**Student.** The setting is a single-mode laser diode with fluctuating gain. The fluctuation averages to zero. I don't see how it can move the most probable amplitude.

**Lecturer.** Let us fix the premises first. The complex field $E$ is scaled so that $|E|^2$ is the photon number, and it obeys

$$\frac{dE}{dt}=\left(a-b|E|^2+\sigma\dot w(t)\right)E .$$

Here $a$ is the real net gain rate of the amplitude, $b>0$ describes gain saturation, and $\sigma\dot w$ is real gain noise. The model has no additive source, so spontaneous emission is left out. All coefficients in the bracket are real, so the phase of $E$ stays constant and the modulus $x=|E|>0$ obeys

$$\frac{dx}{dt}=f(x)+\sigma g(x)\,\dot w,\qquad f=ax-bx^3,\quad g=x .$$

I shall treat general smooth $f$ and $g$ on an open interval with $g>0$, then return to the laser.

**Student.** A Wiener path has no derivative $\dot w$. You have to choose between Itô and Stratonovich, and the choice changes the answer.

**Lecturer.** The premise that settles it is this: $w$ is a smooth path, and white noise is the limit in which $w$ tends to a Wiener path $W$, uniformly on every finite time interval. For smooth $w$ ordinary calculus holds. Define a new coordinate by $dy=dx/g(x)$. Then

$$\frac{dy}{dt}=F(y)+\sigma\dot w,\qquad F=\frac{f}{g}.$$

Now put $z=y-\sigma w$. This gives $dz/dt=F(z+\sigma w)$, where no derivative of $w$ is left. Solutions of such an equation depend continuously on $w$ as long as they stay finite, so the limit exists and satisfies

$$dy=F(y)\,dt+\sigma\,dW .$$

The ordinary chain rule has survived the limit. That is the Stratonovich reading of

$$dx=f\,dt+\sigma g\circ dW .$$

## The stationary density

**Student.** Fine. In $y$ the noise is additive. What equation does the density of $y$ obey?

**Lecturer.** Call the density $Q(y,t)$ and take a smooth test function $h(y)$ that vanishes outside a bounded interval. In a short time $\Delta t$ the increment is $\Delta y=F\Delta t+\sigma\Delta W$ to the order needed. The increment $\Delta W$ is independent of the present $y$, with mean zero and variance $\Delta t$. Expanding $h(y+\Delta y)$ to second order and averaging gives

$$\frac{d}{dt}\langle h\rangle=\left\langle F h'+\frac{\sigma^2}{2}h''\right\rangle .$$

Write the averages as integrals over $Q$ and integrate by parts. The boundary terms vanish because $h$ does. Since $h$ is arbitrary,

$$\partial_t Q=-\partial_y J,\qquad J=FQ-\frac{\sigma^2}{2}\,\partial_yQ .$$

**Student.** Stationarity tells you that $J$ is constant in $y$. It does not tell you that $J$ is zero.

**Lecturer.** It needs one more premise: no probability is supplied or lost at the ends of the interval. Then the current vanishes at the ends, and a constant that vanishes there is zero.

For the laser, paths indeed stay inside. There $y=\ln x$ and $F=a-be^{2y}\le a$, so $z$ grows no faster than $at$ and $y$ is bounded above on any finite time interval. With $y$ bounded above, $F$ is bounded below, so $y$ cannot reach $-\infty$ in finite time either.

With $J=0$ we have $Q'/Q=2F/\sigma^2$, hence

$$Q(y)=N\exp\left(\frac{2}{\sigma^2}\int^y F\,dy'\right).$$

Probability is conserved under the change of coordinate, $P\,dx=Q\,dy$, and $dy=dx/g$. Therefore

$$P_{\rm st}(x)=\frac{N}{g(x)}\exp\left(\frac{2}{\sigma^2}\int^x\frac{f(x')}{g(x')^2}\,dx'\right),$$

provided that this function has a finite integral, which fixes $N$.

**Student.** And the peaks?

**Lecturer.** Differentiate the logarithm:

$$\frac{P_{\rm st}'}{P_{\rm st}}=-\frac{g'}{g}+\frac{2f}{\sigma^2g^2}
=\frac{2}{\sigma^2g^2}\left(f-\frac{\sigma^2}{2}\,g\,g'\right).$$

The prefactor is positive. So the interior extrema satisfy

$$f(x)=\frac{\sigma^2}{2}\,g(x)\,g'(x).$$

An extremum is a maximum if the bracket changes from positive to negative as $x$ increases, and a minimum if it changes the other way. For $\sigma\to0$ the condition becomes $f=0$, the rest points without noise. If $g$ is constant, the extrema are also the zeros of $f$, whatever the value of $\sigma$.

**Student.** You still owe me the mechanism. How does a noise of zero mean do this?

**Lecturer.** Look at the factor $1/g$. In $y$ the noise has the same strength everywhere. A strip of width $dy$ occupies the width $g\,dy$ in $x$. Where $g$ is small, the strip is squeezed and its probability per unit $x$ rises. This shifts the peaks of $P_{\rm st}$ towards small $g$.

**Student.** Suppose I had insisted on Itô, with the same $f$ and $g$.

**Lecturer.** Then the increment is $\Delta x=f\Delta t+\sigma g\,\Delta W$, with $g$ taken at the start of the step. The same expansion gives the current $fP-\frac{\sigma^2}{2}(g^2P)'$. Setting it to zero and then setting $P'=0$ yields $f=\sigma^2gg'$, with twice the noise term on the right. When $g$ is not constant, the two readings with the same $f$ describe different processes. Our premise of smooth gain noise selects the first.

## The laser and its two thresholds

**Student.** Put in the laser.

**Lecturer.** With $f=ax-bx^3$ and $g=x$,

$$\int^x\frac{f}{g^2}\,dx'=\int^x\left(\frac{a}{x'}-bx'\right)dx'=a\ln x-\frac{b x^2}{2},$$

up to a constant that goes into $N$. So

$$P_{\rm st}(x)=N\,x^{2a/\sigma^2-1}\exp\left(-\frac{b x^2}{\sigma^2}\right),\qquad x>0 .$$

**Student.** For small $a$ the exponent is negative and this diverges at $x=0$. How can that be a density?

**Lecturer.** A density may diverge if its integral is finite. Near zero the integral of $x^{2a/\sigma^2-1}$ converges if and only if $a>0$. At large $x$ the exponential ensures convergence. With

$$k=\frac{a}{\sigma^2},\qquad \beta=\frac{b}{\sigma^2},$$

the substitution $t=\beta x^2$ gives

$$\int_0^\infty x^{2k-1}e^{-\beta x^2}dx=\frac{\Gamma(k)}{2\beta^k},
\qquad N=\frac{2\beta^k}{\Gamma(k)} .$$

**Student.** Where does the light go for $a<0$?

**Lecturer.** It dies out. From $d\ln x=(a-bx^2)\,dt+\sigma\,dW$ we get

$$\ln x(t)\le\ln x(0)+at+\sigma W(t).$$

With probability one $W(t)/t\to0$, so the right side tends to $-\infty$ and $x\to0$. All probability collects at the dark state. At $a=0$ there is still no normalisable density on $x>0$. So $a=0$ is the first threshold: above it a stationary density on $x>0$ exists.

**Student.** That is the threshold I would have found with no noise at all. Where is the second?

**Lecturer.** In the extremum condition. It reads $ax-bx^3=\sigma^2x/2$, and division by $x>0$ gives

$$x_*^2=\frac{a-\sigma^2/2}{b}.$$

This has a positive solution if and only if $a>\sigma^2/2$. The bracket in the logarithmic derivative is $x(a-\sigma^2/2-bx^2)$, which changes from positive to negative at $x_*$, so $x_*$ is a maximum. The cases are:

- For $0<a<\sigma^2/2$ the density diverges at $x=0$ and falls monotonically.
- For $a=\sigma^2/2$ it is half a Gaussian with its highest value at $x=0$.
- For $a>\sigma^2/2$ it vanishes as $x\to0$ and has a single peak at $x_*$.

The second threshold moves with the noise strength. At fixed $a>0$, raising $\sigma^2$ above $2a$ removes the peak at finite amplitude. This change of shape is a noise-induced transition.

**Student.** Then the noise must also lower the average output.

**Lecturer.** Not in this model. The variable $t=\beta x^2$ has a density proportional to $t^{k-1}e^{-t}$, whose mean is $\Gamma(k+1)/\Gamma(k)=k$. Hence

$$\langle x^2\rangle=\frac{k}{\beta}=\frac{a}{b},$$

which is the photon number without noise. The noise redistributes the probability and leaves this mean unchanged.

**Student.** Now a real objection. A detector responds to the photon number $n=x^2$. Does the peak appear at the same gain?

**Lecturer.** It does not. Since $dn=2x\,dx$, the density of $n$ is

$$p(n)=\frac{P_{\rm st}(\sqrt n)}{2\sqrt n}\propto n^{a/\sigma^2-1}\exp\left(-\frac{bn}{\sigma^2}\right).$$

Its derivative vanishes at $n_*=(a-\sigma^2)/b$, so a peak at positive $n$ requires $a>\sigma^2$. The value $\sigma^2/2$ belongs to the density per unit amplitude. The threshold $a=0$ is the same for both, because a change of variable does not alter whether the total probability is finite.

**Student.** So the second threshold is an artefact?

**Lecturer.** It is a property of a density in a stated variable. A peak means that an interval of fixed small width in that variable is most likely to contain the reading there. Amplitude and photon number divide the same states into different intervals, so their peaks may differ.

## Two peaks from one rest point

**Student.** In the laser the noise shifted a transition that was there already. Can it create one where the noise-free equation has none?

**Lecturer.** Take a model with two modes of photon numbers $n_1,n_2$, a common gain rate $G$, which may depend on $n_1+n_2$, an incoherent exchange rate $\kappa$, and opposite gain noise:

$$dn_1=[Gn_1+\kappa(n_2-n_1)]\,dt+\tfrac{s}{2}\,n_1\circ dW,$$
$$dn_2=[Gn_2+\kappa(n_1-n_2)]\,dt-\tfrac{s}{2}\,n_2\circ dW .$$

For the fraction $x=n_1/(n_1+n_2)$ the ordinary chain rule gives

$$dx=\kappa(1-2x)\,dt+s\,x(1-x)\circ dW .$$

The common gain has dropped out. Measure time as $\tau=2\kappa t$. A Wiener increment scales as the square root of time, so with $\sigma^2=s^2/(2\kappa)$

$$dx=\left(\tfrac12-x\right)d\tau+\sigma\,x(1-x)\circ dW_\tau,\qquad 0<x<1 .$$

Without noise there is one rest point, $x=1/2$, and it is stable.

**Student.** Do the paths stay inside the interval here too?

**Lecturer.** Yes. Here $y=\ln[x/(1-x)]$ and $F=-\sinh y$. On a finite time interval $|\sigma W|$ has some bound $M$. If $z>M$, then $y=z+\sigma W>0$ and $z$ decreases. If $z<-M$, it increases. So $y$ stays finite and the current is zero.

Write $u=x(1-x)$. Since $du=(1-2x)\,dx$,

$$\int\frac{1/2-x}{x^2(1-x)^2}\,dx=\int\frac{du}{2u^2}=-\frac{1}{2u},$$

and therefore

$$P_{\rm st}(x)=\frac{N}{x(1-x)}\exp\left(-\frac{1}{\sigma^2x(1-x)}\right).$$

The exponential makes this vanish at both ends, so it is normalisable. With $g'=1-2x$ the extremum condition becomes

$$\left(\tfrac12-x\right)\left[1-\sigma^2x(1-x)\right]=0 .$$

The first factor gives $x=1/2$. The second gives

$$x_\pm=\frac12\pm\frac12\sqrt{1-\frac{4}{\sigma^2}},$$

which are two further real points if and only if $\sigma^2>4$.

**Student.** Three extrema need not mean two peaks. Check the middle one.

**Lecturer.** The second derivative of the logarithm at the centre is

$$(\ln P_{\rm st})''\big|_{x=1/2}=8-\frac{32}{\sigma^2}.$$

It is negative for $\sigma^2<4$ and positive for $\sigma^2>4$. Above the threshold the centre is a minimum. Because $P_{\rm st}$ vanishes at both ends, the points $x_\pm$ are maxima.

At $\sigma^2=4$ the left side of the extremum condition is $\left(\tfrac12-x\right)(1-2x)^2$. It changes sign once, from positive to negative, so there is still one peak. The density turns bimodal as $\sigma^2$ passes 4, while $f$ keeps its single stable rest point.

Compare the normalised density $P_{\rm st}(x)$ below, at and above the threshold, for $\sigma^2=2$, 4 and 8. The single peak at the rest point $x=1/2$ becomes lower and flat-topped at the threshold, and above it the centre is a dip between two peaks.

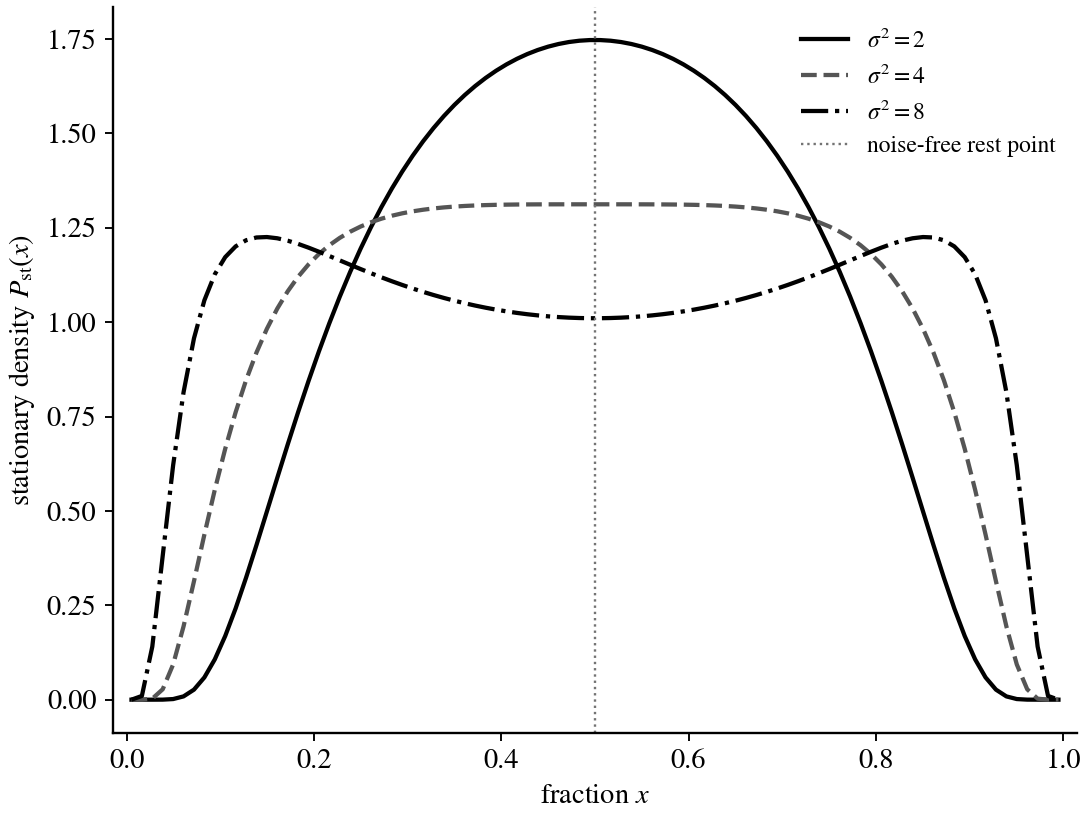

**Student.** And in the coordinate $y$?

**Lecturer.** There $Q\propto\exp(-2\cosh y/\sigma^2)$ has one peak for every $\sigma$. The two peaks belong to the density of the fraction $x$, as in our discussion of amplitude and photon number.

## Numbers for the laser diode

**Student.** Give me the single-mode diode with numbers, on both sides of $\sigma^2/2$.

**Lecturer.** I take a model diode with assumed parameters: noise strength $\sigma^2=$ 0.8 ns$^{-1}$, saturation coefficient $b=$ 2 × 10⁻⁵ ns$^{-1}$, and two assumed net gain rates, $a=$ 0.2 ns$^{-1}$ and $a=$ 0.6 ns$^{-1}$. The first threshold is $a=0$, and the second lies at $\sigma^2/2=$ 0.400 ns$^{-1}$, between the two gain rates.

To measure how often the diode is nearly dark, I use the probability that $x$ lies below one tenth of the noise-free amplitude $\sqrt{a/b}$. At that limit $t=\beta x^2=k/100$, so

$$p_{\rm dark}=\frac{1}{\Gamma(k)}\int_0^{k/100}t^{k-1}e^{-t}\,dt .$$

| Quantity | Lower gain | Higher gain |
|---|---|---|
| $a$ in ns$^{-1}$ | 0.2 | 0.6 |
| Exponent $2a/\sigma^2-1$ | −0.500 | 0.500 |
| Noise-free amplitude $\sqrt{a/b}$ | 100 | 173 |
| Most probable amplitude | none at $x>0$ | 100 |
| Mean photon number $a/b$ | 10000 | 30000 |
| $p_{\rm dark}$ | 0.247 | 0.0276 |

**Student.** At the lower gain the noise-free diode is on, yet the amplitude density has no peak at finite amplitude.

**Lecturer.** Yes, because $a$ lies between 0 and $\sigma^2/2$. At the higher gain the amplitude density peaks at 100, below the noise-free value 173. This gain rate is still smaller than $\sigma^2$, so the density of the photon number falls monotonically from $n=0$ even there. In this model diode, a histogram of amplitude shows a peak and a histogram of photon number from the same light shows none.